## Problem

A rectangular coupon cut from a wafer carries a blanket film of a model wiring metal. It hangs vertically in still dilute acid, its straight upper edge horizontal. Dissolved product makes the liquid denser. The distance $x$ runs downwards from the upper edge, and $y$ runs from the film into the liquid.

The following readings were made for this exercise and rounded as data are. Here $r$ is the steady thickness loss per unit time, and $u_e$ is the tracer speed just outside the diffusion layer.

| $x$ (mm) | $r$ (nm/s) | $u_e$ (mm/s) |
|---|---|---|
| 5.0 | 0.805 | 0.35 |
| 10.0 | 0.665 | 0.50 |
| 20.0 | 0.568 | 0.69 |
| 40.0 | 0.472 | 0.98 |

The relative standard errors are 1.5 % for each $r$ and 3.0 % for each $u_e$. The bulk reactant concentration is $c_0=$ 50 mol/m³, with a relative standard error of 1.0 %. All these errors are independent. The gravitational acceleration is $g=$ 9.81 m/s².

The model has an assumed viscosity $\mu=$ 0.001 kg/(m s), an assumed metal molar volume $V=$ 7 cm³/mol, and an assumed yield of $\nu=$ 0.5 metal atoms removed per reactant particle.

Infer the diffusivity $D$ and the density difference $\Delta\rho$ between the liquid at the film and the bulk. Derive their errors, then find the height-averaged Sherwood number and etch rate for a film of height $L=$ 40 mm.

## Solution

### 1. Premises and equations

Etching is diffusion-limited: the reactant concentration $c$ is zero at the film and $c_0$ in the bulk. Reactant and product share one diffusivity $D$. With $\theta=1-c/c_0$, the product concentration is then $\nu c_0\theta$. Density is taken as linear in composition, so its excess over the bulk is $\Delta\rho\,\theta$.

The flow is a steady laminar boundary layer with constant $\mu$ and $D$. Density variations enter through buoyancy alone. The surface is treated as stationary and impermeable to the flow. The Schmidt number $Sc=\mu/(\rho D)$ is taken to infinity, where $\rho$ is the bulk density. Inside the diffusion layer inertia then drops out:

$$\mu\frac{\partial^2u}{\partial y^2}+g\Delta\rho\,\theta=0,\qquad
u\frac{\partial\theta}{\partial x}+v\frac{\partial\theta}{\partial y}=D\frac{\partial^2\theta}{\partial y^2}.$$

The velocities follow from a stream function, $u=\partial\psi/\partial y$ and $v=-\partial\psi/\partial x$. Set

$$\ell=\left(\frac{\mu Dx}{g\Delta\rho}\right)^{1/4},\qquad \zeta=\frac y\ell,\qquad \psi=\frac{Dx}{\ell}\,\varphi(\zeta).$$

Since $\psi\propto x^{3/4}\varphi$, the equations become

$$\varphi'''+\theta=0,\qquad \theta''+\tfrac34\varphi\,\theta'=0.$$

At the film $\varphi(0)=\varphi'(0)=0$ and $\theta(0)=1$; far away $\theta(\infty)=0$.

One condition remains. Outside the diffusion layer, inertia balances viscosity over a thickness $\delta_v$. With $u\sim Dx/\ell^2$, the balance $\rho u^2/x\sim\mu u/\delta_v^2$ gives $\delta_v\sim Sc^{1/2}\ell$. The outer shear $u/\delta_v$ is therefore smaller than $u/\ell$ by $Sc^{-1/2}$, and the limit requires $\varphi''(\infty)=0$. The velocity thus reaches a plateau at the outer side of the diffusion layer. The tracer speed is read on this plateau.

### 2. The two numerical coefficients

Let $p=-\theta'(0)$ and $H=\frac34\int_0^\zeta\varphi\,d\zeta'$. The second equation integrates to $\theta'=-p\,e^{-H}$. Differentiating $H$ five times gives $d^5H/d\zeta^5=\frac34p\,e^{-H}$.

Rescale by $\zeta=\lambda z$ with $\frac34p\lambda^5=1$. From here on, primes on $H$ denote derivatives with respect to $z$:

$$H^{(5)}=e^{-H},\quad H(0)=H'(0)=H''(0)=0,\quad H'''(\infty)=H''''(\infty)=0.$$

Two integrations from infinity give $H'''(z)=\int_z^\infty(t-z)e^{-H(t)}dt$. Three more from zero give

$$H(z)=\int_0^\infty\left[\frac{tz^3}{6}-\frac{z^4}{24}+\frac{\max(z-t,0)^4}{24}\right]e^{-H(t)}dt.$$

This equation is solved by iteration. The integral is evaluated by the trapezoidal rule with spacing $1/4$ up to $t=5$, starting from $H=z^2/3$. Each cycle averages the current function with its image under the integral, then replaces that average by its own image. Three cycles are made.

An integral identity checks the solution. Multiply $H^{(5)}=e^{-H}$ by $H'$ and integrate from zero to infinity. The right side gives 1. On the left, two integrations by parts leave

$$\int_0^\infty(H''')^2dz=1.$$

The computed left side is 1.000.

Define $J_m=\int_0^\infty t^me^{-H}dt$. The condition $\theta(0)=1$ reads $p\lambda J_0=1$. Together with $\frac34p\lambda^5=1$ it yields

$$\lambda=\left(\frac{4J_0}{3}\right)^{1/4},\qquad p=\left(\frac34\right)^{1/4}J_0^{-5/4}.$$

For $z>t$ the bracket in the integral equation equals $t^2z^2/4-t^3z/6+t^4/24$, so $H''(\infty)=J_2/2$. The plateau coefficient $q=\varphi'(\infty)$ is therefore

$$q=\frac{4}{3\lambda^2}\frac{J_2}{2}=\frac{J_2}{\sqrt{3J_0}}.$$

The values are $p=$ 0.503 and $q=$ 1.02.

### 3. Local and averaged transport

Let $k$ be the mass-transfer coefficient, defined as reactant flux divided by $c_0$. Then $k=pD/\ell$, and

$$r(x)=V\nu c_0k(x),\qquad
k(x)=pD\left(\frac{g\Delta\rho}{\mu Dx}\right)^{1/4},\qquad
u_e(x)=q\left(\frac{g\Delta\rho Dx}{\mu}\right)^{1/2}.$$

The local rate varies as $x^{-1/4}$. Its average over height $L$ is $4/3$ times its value at $x=L$, because $L^{-1}\int_0^Lx^{-1/4}dx=\frac43L^{-1/4}$. Hence

$$\overline{Sh}=\frac{\bar kL}{D}=\frac{4p}{3}\left(\frac{g\Delta\rho L^3}{\mu D}\right)^{1/4},\qquad \frac{4p}{3}=\text{0.670}.$$

### 4. Do the data follow the two powers?

Successive distances differ by a factor of 2. For readings $f_1,\dots,f_4$, the least-squares slope of $\ln f$ against $\ln x$ is

$$m=\frac{3\ln(f_4/f_1)+\ln(f_3/f_2)}{10\ln2},\qquad
\sigma_m=\frac{\sigma_f}{\sqrt5\,\ln2},$$

where $\sigma_f$ is the relative standard error of one reading.

- Etch rate: $m=$ −0.254 ± 0.0097, against $-1/4$.
- Tracer speed: $m=$ 0.492 ± 0.019, against $1/2$.

Each slope differs from the model's value by less than one standard error. The exponents are therefore fixed at their model values.

### 5. Inversion

Refer all readings to $x_0=$ 10 mm. Since the relative errors are equal within each column, least squares in the logarithms gives geometric means:

$$r_0=\left[\prod_{i=1}^4r_i\left(\frac{x_i}{x_0}\right)^{1/4}\right]^{1/4},\qquad
u_0=\left[\prod_{i=1}^4u_{e,i}\left(\frac{x_i}{x_0}\right)^{-1/2}\right]^{1/4}.$$

They are $r_0=$ 0.671 nm/s and $u_0=$ 0.493 mm/s. The transfer coefficient at $x_0$ is $k_0=r_0/(V\nu c_0)=$ 3.84 µm/s.

The scaled etch rate $r/r_0$ and tracer speed $u_e/u_0$ are plotted against the distance $x$ from the upper edge, with the reference distance fixed at $x_0=$ 10 mm. The readings lie close to the two model curves: the rate falls slowly down the film while the speed rises.

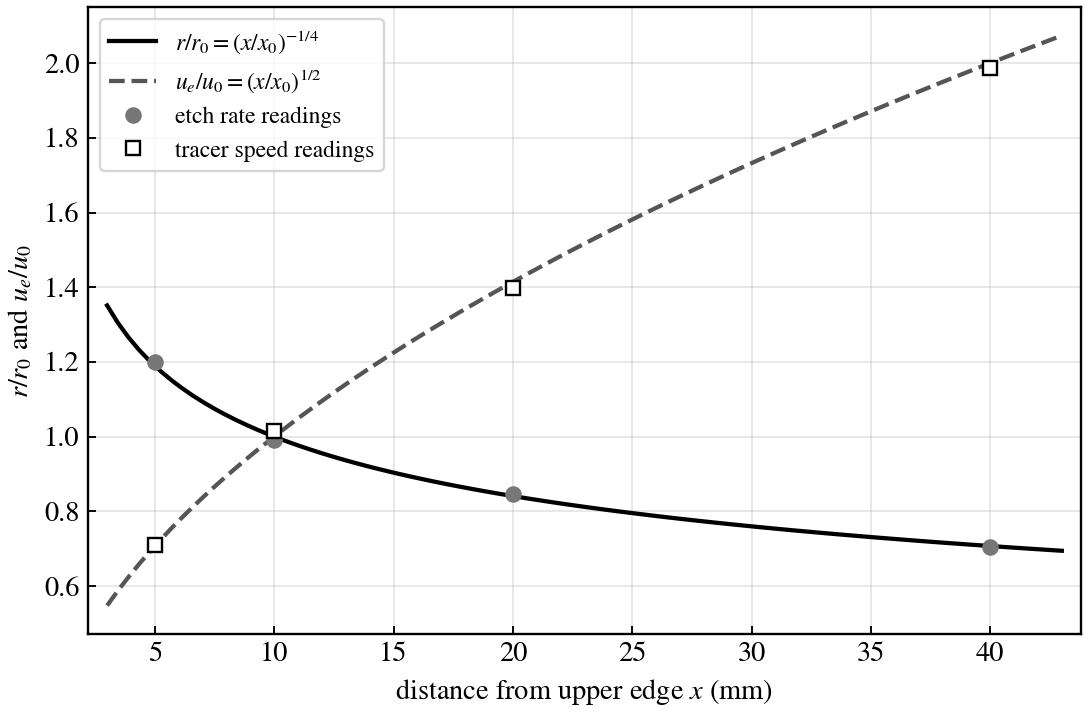

The rate contains $D^{3/4}\Delta\rho^{1/4}$ and the speed contains $D^{1/2}\Delta\rho^{1/2}$. In $k_0^2/u_0$ the density difference cancels:

$$\frac{k_0^2}{u_0}=\frac{p^2D}{qx_0}
\quad\Longrightarrow\quad
D=\frac{q\,x_0k_0^2}{p^2u_0}.$$

The speed equation then gives

$$\Delta\rho=\frac{\mu u_0^2}{q^2gDx_0}=\frac{\mu p^2u_0^3}{q^3g\,x_0^2k_0^2}.$$

Numerically, $D=$ 1.21 × 10⁻⁹ m²/s and $\Delta\rho=$ 1.97 kg/m³.

### 6. Errors in the inferred parameters

Averaging four independent logarithms halves their standard error. The concentration error is common to all four values of $k$, so averaging does not reduce it. To first order,

$$\sigma_k^2=\frac{\sigma_r^2}{4}+\sigma_c^2,\qquad \sigma_u^2=\frac{\sigma_{u,1}^2}{4},$$

where $\sigma_r$, $\sigma_{u,1}$ and $\sigma_c$ are the stated relative errors of one rate, one speed and $c_0$. With $g$, $\mu$, $V$, $\nu$ and the distances held fixed,

$$\delta\ln D=2\,\delta\ln k_0-\delta\ln u_0,\qquad
\delta\ln\Delta\rho=-2\,\delta\ln k_0+3\,\delta\ln u_0.$$

The errors of $k_0$ and $u_0$ are independent, so

$$\sigma_D^2=4\sigma_k^2+\sigma_u^2,\qquad
\sigma_{\Delta\rho}^2=4\sigma_k^2+9\sigma_u^2,\qquad
\operatorname{cov}(\ln D,\ln\Delta\rho)=-4\sigma_k^2-3\sigma_u^2.$$

These give relative errors of 2.9 % in $D$ and 5.1 % in $\Delta\rho$, with correlation coefficient −0.87. The density difference is the less certain of the two because it contains the cube of the speed.

### 7. Average for the whole film

The averaged Sherwood number is $\overline{Sh}=$ 120. In terms of the fitted quantities,

$$\overline{Sh}=\frac43\left(\frac L{x_0}\right)^{3/4}\frac{p^2u_0}{q\,k_0},$$

so its relative error is $\sqrt{\sigma_k^2+\sigma_u^2}=$ 2.0 %. This includes the correlation between $D$ and $\Delta\rho$.

The averaged etch rate is

$$\bar r=\frac43r_0\left(\frac L{x_0}\right)^{-1/4},$$

or 0.633 nm/s. The concentration cancels here, so the relative error is $\sigma_r/2=$ 0.75 %.

## Answer

For the model system:

- $D=$ 1.21 × 10⁻⁹ m²/s, with standard error 3.5 × 10⁻¹¹ m²/s.
- $\Delta\rho=$ 1.97 kg/m³, with standard error 0.10 kg/m³.
- $\overline{Sh}=$ 120, with standard error 2.3.
- $\bar r=$ 0.633 nm/s, with standard error 0.0047 nm/s.